# Closing a wavy gap between sapphire and silicon: solution key

## Question

A sapphire plate and a silicon plate are to be bonded directly. Before bonding, both are free of stress and the gap between their facing surfaces is

$$g(x)=A\left(1+\cos kx\right),\qquad k=\frac{2\pi}{L}.$$

The wavelength $L$ is much larger than both thicknesses $h_1$ and $h_2$. Closing the interface releases the energy $W$ per unit area.

(a) Find the bending stiffness of each plate.

(b) Derive by energy minimisation the condition under which the fully closed state has a lower energy than the open state.

(c) Derive the same condition from force balance and the work of closing.

(d) State what each derivation assumes.

(e) Apply the condition to a sapphire plate of 650 µm on a silicon plate of 725 µm, with $L$ = 30 mm and $A$ = 5 µm. Take an assumed $W$ of 0.1 J/m².

**Answer to be reached.** The closed state has the lower energy if

$$W>\frac{4\pi^4D_sA^2}{L^4},\qquad D_s=\frac{D_1D_2}{D_1+D_2},\qquad D_i=\frac{E_ih_i^3}{12(1-\nu_i^2)}.$$

## Conventions

Plate 1 is the lower plate (sapphire) and plate 2 the upper plate (silicon). The deflection $u_1(x)$ of plate 1 counts positive upwards and the deflection $u_2(x)$ of plate 2 counts positive downwards. Both are measured from the stress-free shapes and both reduce the gap, so the remaining gap is $g-u_1-u_2$. Full closure means

$$u_1(x)+u_2(x)=g(x)\quad\text{for every }x.$$

A prime denotes $d/dx$. Angle brackets denote the average over one period. All energies are per unit area of interface.

The amplitude $A$ is half the largest gap: the gap runs from 0 at $x=L/2$ to $2A$ at $x=0$. The work of adhesion is $W=\gamma_1+\gamma_2-\gamma_{12}$, with the energies per area of the two free surfaces and of the interface that replaces them. It therefore counts both surfaces together.

In the open state the unstressed plates touch along lines, which have no area. Its elastic energy and its adhesion energy are both zero, and this is the zero of energy below.

## (a) Bending stiffness

Let $z$ be the height above the midplane of a plate. The deflection depends on $x$ alone, and there is no net in-plane force. To leading order in thickness over wavelength, the in-plane strains are

$$\varepsilon_x=-z\,u'',\qquad \varepsilon_y=0,\qquad \gamma_{xy}=0,$$

and the transverse stresses are set to zero in Hooke's law.

For an isotropic plate, $\varepsilon_y=(\sigma_y-\nu\sigma_x)/E=0$ gives $\sigma_y=\nu\sigma_x$. Then

$$\varepsilon_x=\frac{\sigma_x-\nu\sigma_y}{E}=\frac{1-\nu^2}{E}\,\sigma_x,$$

so that $\sigma_x=B\varepsilon_x$ with $B=E/(1-\nu^2)$. The second moment of the thickness is

$$\int_{-h/2}^{h/2}z^2\,dz=\frac{h^3}{12}.$$

The bending stiffness per unit width is therefore

$$D=\frac{Bh^3}{12}=\frac{Eh^3}{12(1-\nu^2)}.$$

**Crystalline plates.** The derivations below use the elastic constants through $D=Bh^3/12$ alone. For a crystal, $B$ follows from the same conditions on strain and stress.

*Silicon*, with faces (001) and $x$ along [100]. The free faces require $\sigma_z=C_{12}\varepsilon_x+C_{11}\varepsilon_z=0$. Eliminating $\varepsilon_z$ from $\sigma_x=C_{11}\varepsilon_x+C_{12}\varepsilon_z$ gives

$$B_2=C_{11}-\frac{C_{12}^2}{C_{11}}.$$

*Sapphire*, with $z$ along the $c$ axis and $x$ along an $a$ axis. Here the constant $C_{14}$ couples $\varepsilon_x$ to the shear $\gamma_{yz}$. The two conditions

$$\sigma_z=C_{13}\varepsilon_x+C_{33}\varepsilon_z=0,\qquad \sigma_{yz}=C_{14}\varepsilon_x+C_{44}\gamma_{yz}=0$$

fix $\varepsilon_z$ and $\gamma_{yz}$. Inserting them into $\sigma_x=C_{11}\varepsilon_x+C_{13}\varepsilon_z+C_{14}\gamma_{yz}$ gives

$$B_1=C_{11}-\frac{C_{13}^2}{C_{33}}-\frac{C_{14}^2}{C_{44}}.$$

## (b) First derivation: minimum of the bending energy

**Step 1: energy of a bent plate.** The elastic energy per volume is $\tfrac12\sigma_x\varepsilon_x=\tfrac12Bz^2(u'')^2$, because $\sigma_y$ acts on zero strain and the transverse stresses vanish. Integration over the thickness gives $\tfrac12D(u'')^2$ per unit area.

**Step 2: energy of a closed pair.** Closure fixes the sum of the deflections, and hence $u_2''=g''-u_1''$. The way in which the plates share the gap is still free. The mean elastic energy is

$$U[u_1]=\tfrac12\left\langle D_1(u_1'')^2+D_2(g''-u_1'')^2\right\rangle .$$

**Step 3: the best sharing.** Completing the square at each $x$ gives

$$D_1(u_1'')^2+D_2(g''-u_1'')^2=(D_1+D_2)\left(u_1''-\frac{D_2\,g''}{D_1+D_2}\right)^2+D_s\,(g'')^2 .$$

To verify the last term, set $u_1''=0$. The left side is then $D_2(g'')^2$, and the right side is

$$\frac{D_2^2+D_1D_2}{D_1+D_2}(g'')^2=D_2(g'')^2 .$$

The square is never negative. It vanishes at every $x$ for the choice

$$u_1=\frac{D_2}{D_1+D_2}\,g,\qquad u_2=\frac{D_1}{D_1+D_2}\,g .$$

These deflections add up to $g$, so they satisfy closure. The lower bound is thus attained, and the least energy of the closed pair is

$$U=\tfrac12D_s\left\langle (g'')^2\right\rangle .$$

**Step 4: the sinusoidal gap.** From $g''=-Ak^2\cos kx$ and $\langle\cos^2kx\rangle=\tfrac12$,

$$U=\tfrac12D_s\cdot\tfrac12A^2k^4=\tfrac14D_sA^2k^4 .$$

With $k^4=16\pi^4/L^4$ this becomes

$$U=\frac{4\pi^4D_sA^2}{L^4}.$$

**Step 5: comparison.** The closed state has the energy $U-W$ and the open state has the energy zero. The closed state is lower if $U-W<0$, that is, if

$$\boxed{\,W>\frac{4\pi^4D_sA^2}{L^4}\,}$$

At equality the two states have equal energies.

## (c) Second derivation: force balance and work of closing

This route finds the traction that holds the plates together and computes the work done while that traction is built up. It uses neither the bending-energy formula nor a minimisation.

**Step 1: plate equation.** Take plate 1 under an upward normal load $q(x)$ per area. Define the moment and the shear force per unit width as

$$M=\int\sigma_x z\,dz,\qquad V=\int\sigma_{xz}\,dz .$$

From $\sigma_x=-Bz\,u_1''$ the moment is $M=-D_1u_1''$.

Multiply the local balance $\partial_x\sigma_x+\partial_z\sigma_{xz}=0$ by $z$ and integrate over the thickness. The faces carry no shear traction, so integration by parts leaves $M'-V=0$. Next integrate the vertical balance $\partial_x\sigma_{xz}+\partial_z\sigma_z=0$ over the thickness. The difference of $\sigma_z$ between the faces is the load $q$, which gives $V'+q=0$. Together these yield $M''=-q$, or

$$D_1u_1''''=q .$$

For plate 2, deflection and load both count positive downwards. Reflection in $z$ gives the equation of the same form, $D_2u_2''''=q$.

**Step 2: equal and opposite traction.** Let the plates attract each other with the traction $p(x)$, positive for attraction. It pulls plate 1 up and plate 2 down with equal strength:

$$D_1u_1''''=p,\qquad D_2u_2''''=p .$$

Choose $p=sP\cos kx$, where $s$ rises slowly from 0 to 1. The mean of $p$ is zero, so neither plate carries a net force. The periodic solutions are

$$u_i=c_i+\frac{sP}{D_ik^4}\cos kx ,$$

with constants $c_i$ that describe rigid translations. Nothing else can be added: the homogeneous equation $u''''=0$ has cubic polynomials as solutions, and the periodic ones among these are constants.

**Step 3: the traction that closes the gap.** Adding the deflections gives

$$u_1+u_2=c_1+c_2+\frac{sP}{k^4}\left(\frac1{D_1}+\frac1{D_2}\right)\cos kx=c_1+c_2+\frac{sP}{D_sk^4}\cos kx .$$

Here $D_s$ appears because the compliances of the two plates add. Closure at $s=1$ requires

$$P=D_sk^4A,\qquad c_1+c_2=A .$$

Let the translations grow in proportion, $c_1+c_2=sA$. Then $u_1+u_2=s\,g$ and the remaining gap is $(1-s)g\ge0$. The plates do not penetrate each other at any stage.

**Step 4: work.** When $s$ grows by $ds$, the two surfaces approach each other by $g\,ds$. The work per area is

$$dU=\langle p\,g\rangle\,ds=sPA\left\langle\cos kx\,(1+\cos kx)\right\rangle ds=\tfrac12sPA\,ds .$$

The constant part of the gap contributes nothing, because the mean traction is zero. Integration from $s=0$ to $s=1$ gives

$$U=\tfrac14PA=\tfrac14D_sk^4A^2=\frac{4\pi^4D_sA^2}{L^4}.$$

The loading is slow and elastic, so this work is the energy stored in the closed pair.

**Step 5: comparison.** Once the surfaces are in contact, the adhesion energy $-W$ is added. The total $U-W$ lies below the open state's zero if

$$\boxed{\,W>\frac{4\pi^4D_sA^2}{L^4}\,}$$

The route also gives the normal traction in the closed interface, $p=D_sk^4A\cos kx$. It is tensile where the gap was widest, at $x=0$, and compressive where the plates first touched, at $x=L/2$.

## (d) What each route assumes

**Premises shared by both routes**

- The plates are linearly elastic, uniform in thickness and stress-free before bonding. Their slopes are small.
- $L$ is much larger than $h_1$ and $h_2$, and the leading order in thickness over wavelength is kept.
- The deflections depend on $x$ alone.
- The surfaces can slide along each other while they close. No shear traction and no net in-plane force arises.
- The adhesion energy is gained on contact and has the same value $W$ everywhere on the interface.
- No external load acts in either end state. Weight and enclosed gas are left out of the energy balance.

**Premises of the first route.** The elastic energy is taken as $\tfrac12D(u'')^2$ per area, and the closed pair is taken to adopt the sharing of least energy. The minimisation is carried out at each point $x$ and needs no edge condition. The sinusoidal form enters in Step 4, through the average of $(g'')^2$.

**Premises of the second route.** The traction on one plate is equal and opposite to that on the other, and all fields are periodic. The sharing of the deflection follows from this force balance. The work is equated with the stored energy, which requires slow loading without dissipation. The sinusoidal form enters at the start, because a cosine load produces a cosine deflection.

**What the comparison decides.** The criterion compares two end states. States that are closed over part of a period do not enter it. Nor does the criterion state that closure proceeds unaided. Along the path of the second route the elastic energy is $s^2U$, since the work up to $s$ is $\tfrac12PA\int_0^s s'\,ds'$. For $s<1$ the surfaces touch along lines and no adhesion energy has been gained. On this path the energy therefore climbs towards $U$ before it drops by $W$ on contact.

## (e) Sapphire on silicon

**Input values.** The compiled constants for sapphire are $C_{11}$ = 497.4 GPa (Liu 2023), and $C_{33}$ = 500.9 GPa, $C_{13}$ = 116 GPa and $C_{44}$ = 146.8 GPa (Oses 2018). The coupling constant is an assumed $C_{14}$ = 20 GPa; its sign drops out because it enters squared. For silicon the compiled constants are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018). The crystal orientations are those of part (a). Since $C_{14}$ and $W$ are assumed, the results below are those of this model pair.

**Stiffnesses.** The formulas of part (a) give

| Plate | $h$ (µm) | $B$ (GPa) | $D$ (N m) |
|---|---|---|---|
| Sapphire (1) | 650 | 468 | 10.7 |
| Silicon (2) | 725 | 141 | 4.48 |

The combined stiffness is $D_s$ = 3.16 N m. It is smaller than either $D_1$ or $D_2$, because $1/D_s=1/D_1+1/D_2$.

**Premises on geometry.** The wavelength is 41.4 times the thickness of the silicon plate, which is the thicker of the two. The largest slope of the gap is $kA$ = 0.00105.

**Energy balance.** The elastic cost of closure is

$$U=\frac{4\pi^4D_sA^2}{L^4},$$

which evaluates to 0.0380 J/m². This is below the assumed work of adhesion of 0.1 J/m². The fully closed state therefore has the lower energy, with a total of −0.0620 J/m² relative to the open state.

**Sharing of the deformation.** The cosine part of the sapphire deflection has the amplitude $AD_2/(D_1+D_2)$ = 1.47 µm. For silicon it is $AD_1/(D_1+D_2)$ = 3.53 µm. The energy stored in plate 1, divided by the total, is

$$\frac{D_1}{D_s}\left(\frac{D_2}{D_1+D_2}\right)^2=\frac{D_2}{D_1+D_2}.$$

The silicon plate holds the remaining fraction $D_1/(D_1+D_2)$ = 0.705. The plate with the lower bending stiffness thus takes the larger share of both deflection and energy.

**Interface traction.** The largest tensile traction in the closed interface is $P=D_sk^4A$ = 3.04 × 10⁴ Pa.

**Limits on waviness.** Setting $W=U$ and solving for the amplitude at fixed wavelength gives

$$A_{\max}=\frac{L^2}{2\pi^2}\sqrt{\frac{W}{D_s}},$$

here 8.12 µm. Solving for the wavelength at fixed amplitude gives

$$L_{\min}=\left(\frac{4\pi^4D_sA^2}{W}\right)^{1/4},$$

here 23.5 mm. The closed state is favoured for $A<A_{\max}$ at the given $L$, and for $L>L_{\min}$ at the given $A$.

Wavelength $L$ is varied in the plot of $A_{\max}$, with the sapphire thickness held at 650 µm, the silicon thickness at 725 µm and $W$ at 0.1 J/m². Below the curve the fully closed state has a lower energy than the open state, and the given pair, where the two straight lines cross, lies in this region. The vertical line meets the curve at the amplitude limit of 8.12 µm, and the horizontal line meets it at the wavelength limit of 23.5 mm.

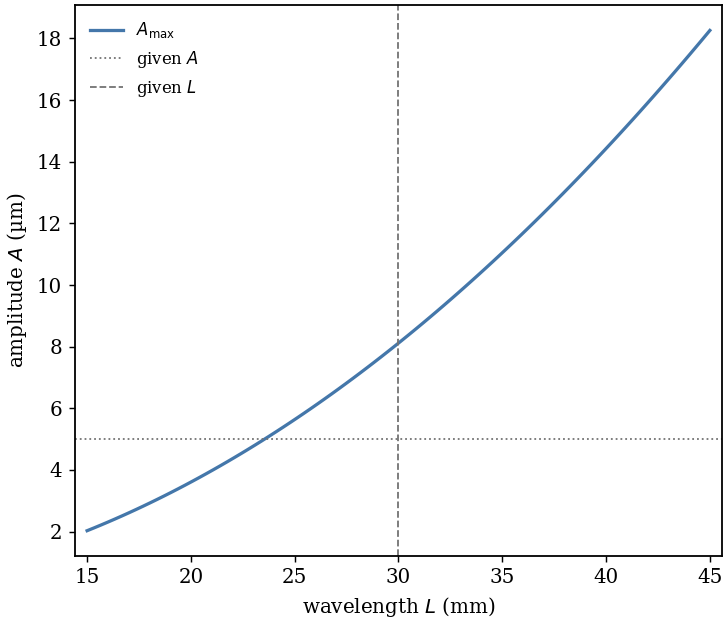

## Checks for marking

**Amplitude or full height.** If the waviness is stated as the peak-to-valley height $H=2A$, the criterion reads $W>\pi^4D_sH^2/L^4$. Inserting $H$ in place of $A$ in the boxed formula makes the elastic cost four times too large.

**Series or parallel stiffness.** Replacing $D_s$ by $D_1+D_2$ multiplies the cost by $(D_1+D_2)^2/(D_1D_2)$, which is 4.81 for this pair. That answer would force both plates to take the full deflection $g$, which violates $u_1+u_2=g$.

**Rigid partner.** For $D_2\to\infty$ the combined stiffness tends to $D_1$, and plate 1 takes up the whole gap. For two equal plates of stiffness $D$ it is $D/2$, so the cost is half of that against a rigid partner.

**A second harmonic.** Let the gap contain $A\cos kx+A_2\cos2kx$ and a constant that makes its minimum zero. The cross term in $\langle(g'')^2\rangle$ averages to zero, and the first route gives

$$U=\frac{4\pi^4D_s}{L^4}\left(A^2+16A_2^2\right).$$

At equal amplitude, the component with half the wavelength costs sixteen times as much energy, in agreement with the factor $L^{-4}$ in the criterion.